# Sheath-breakdown limit of an atmospheric-pressure RF alpha discharge

## Model

Setting: argon, $f=\omega/2\pi=$ 13.56 MHz, gap $d=$ 1 mm, $p=$ 100 kPa.

Assumed parameters:

- uniform, immobile ion density $n=$ 10¹⁸ m⁻³, independent of $J$
- emission yield per ion $\gamma=$ 0.05
- ionisation coefficient $\alpha=Ap\,e^{-Bp/E}$ at fixed gas temperature, with $A=$ 10 m⁻¹ Pa⁻¹ and $B=$ 150 V m⁻¹ Pa⁻¹

Premises: planar, electron-free sheath with a sharp edge; zero field at that edge; displacement current $J\sin\omega t$; full collapse at $t=0$. $E$ denotes field magnitude.

From $en\,\dot s=J\sin\omega t$ and Gauss's law, the maxima are

$$s=\frac{2J}{en\omega},\qquad E_w=\frac{ens}{\varepsilon_0}=\frac{2J}{\varepsilon_0\omega}.$$

Freeze the field at maximum expansion. Self-sustainment, $\gamma(e^{\int\alpha dx}-1)=1$, defines the alpha-to-gamma transition here. The field is linear in $x$, so

$$\frac{s}{E_w}\int_0^{E_w}\alpha\,dE=K,\qquad K=\ln(1+1/\gamma).$$

## Dimensionless form

With $u=E_w/(Bp)$ and $s/E_w=\varepsilon_0/(en)$:

$$F(u)=\int_0^u e^{-1/v}dv=ue^{-1/u}-E_1(1/u)=\Lambda,\qquad \Lambda=\frac{enK}{\varepsilon_0ABp^2},$$

where $E_1(z)=\int_z^\infty e^{-t}dt/t$. The root $u_c(\Lambda)$ gives

$$E_c=Bpu_c,\quad J_c=\tfrac12\varepsilon_0\omega E_c,\quad s_c=\frac{K}{Ap}\frac{u_c}{\Lambda},\quad V_c=\tfrac12E_cs_c=\frac{BK}{2A}\frac{u_c^2}{\Lambda}.$$

## Limits

**Small $\Lambda$** (small $n$, $K$; large $p$, $A$, $B$). Put $y=1/u_c$. Repeated integration by parts gives $F=y^{-2}e^{-y}(1-2/y+\dots)$, so

$$y+2\ln y+2/y+O(y^{-2})=-\ln\Lambda.$$

The first two terms give $y_0=2W\!\left(1/(2\sqrt\Lambda)\right)$, with $W$ the principal Lambert function. Linearising about $y_0$:

$$u_c\simeq\left[y_0-\frac{2}{y_0+2}\right]^{-1}.$$

**Large $\Lambda$.** $F=u-\ln u-1+\gamma_E+O(1/u)$, with $\gamma_E$ Euler's constant, hence

$$u_c=\Lambda+\ln\Lambda+1-\gamma_E+O(\ln\Lambda/\Lambda).$$

To leading order $s_c=K/(Ap)$: $\alpha$ has saturated at $Ap$.

## Local exponents and crossover

Differentiating $F(u_c)=\Lambda$:

$$m=\frac{d\ln u_c}{d\ln\Lambda}=\frac{\Lambda}{u_ce^{-1/u_c}},\qquad E_c\propto\left(\frac{nK}{A}\right)^{m}B^{1-m}p^{1-2m}.$$

Also $s_c\propto E_c/n$ and $V_c\propto E_c^2/n$. Since $m=1-ze^zE_1(z)$ with $z=1/u_c$, and $ze^zE_1(z)=\int_0^\infty \frac{z\,e^{-t}}{z+t}dt$ rises from 0 to 1 with $z$, $m$ rises from 0 to 1 with $\Lambda$.

Take $m=1/2$ as the crossover: $u_\times=$ 1.64, $\Lambda_\times=$ 0.445. There $V_c$ is minimal in $n$, and $E_c$ is minimal in $p$.

The breakdown field $E_c$ falls with pressure to a minimum at the crossover, $p=$ 9.08 kPa, and then rises, approaching $enK/(\varepsilon_0Ap)$ towards low pressure and $Bp/y_0$ towards high pressure. Both leading limits lie below the full root, most clearly so around the minimum. The curves are drawn against $p$ for fixed $n=$ 10¹⁸ m⁻³ and $\gamma=$ 0.05, with the assumed $A$ and $B$.

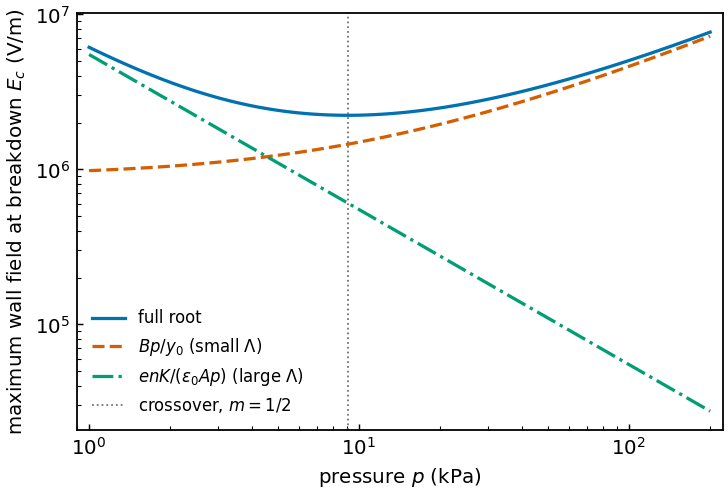

| Parameter | Small | Large | Crossover |
|---|---|---|---|
| $n$ | $E_c\simeq Bp/y_0$ | $E_c\simeq enK/(\varepsilon_0Ap)$ | 1.21 × 10²⁰ m⁻³ |
| $p$ | $E_c\simeq enK/(\varepsilon_0Ap)$ | $E_c\simeq Bp/y_0$ | 9.08 kPa |
| $\gamma$ | $K\simeq\ln(1/\gamma)+\gamma$ | $K\simeq1/\gamma-1/(2\gamma^2)$ | $\gamma=1$ |
| $\omega$ | $J_c\propto\omega$ | $J_c\propto\omega$ | none |
| $d$ | $d<s_c$: sheaths fill the gap first | $d>s_c$: breakdown first | $d=s_c$ |

For the last row, the opposite sheath moves in antiphase, so the two widths sum to $s$ and the plasma body is $d-s$ thick. Because $s_c$ falls with $n$, breakdown comes first for $n>n_d=$ 2.05 × 10¹⁷ m⁻³.

## Model numbers

| Quantity | Value |
|---|---|
| $\Lambda$ | 0.00367 |
| $u_c$ from the root | 0.336 |
| $u_c$, leading $1/y_0$ | 0.308 |
| $u_c$, corrected | 0.349 |
| $m$ | 0.215 |
| $E_c$ | 5.04 × 10⁶ V/m |
| $J_c$ | 0.190 A/cm² |
| $s_c$ | 0.278 mm |
| $V_c$ | 701 V |

The model lies on the small-$\Lambda$ side, and its sheath breaks down before filling the gap.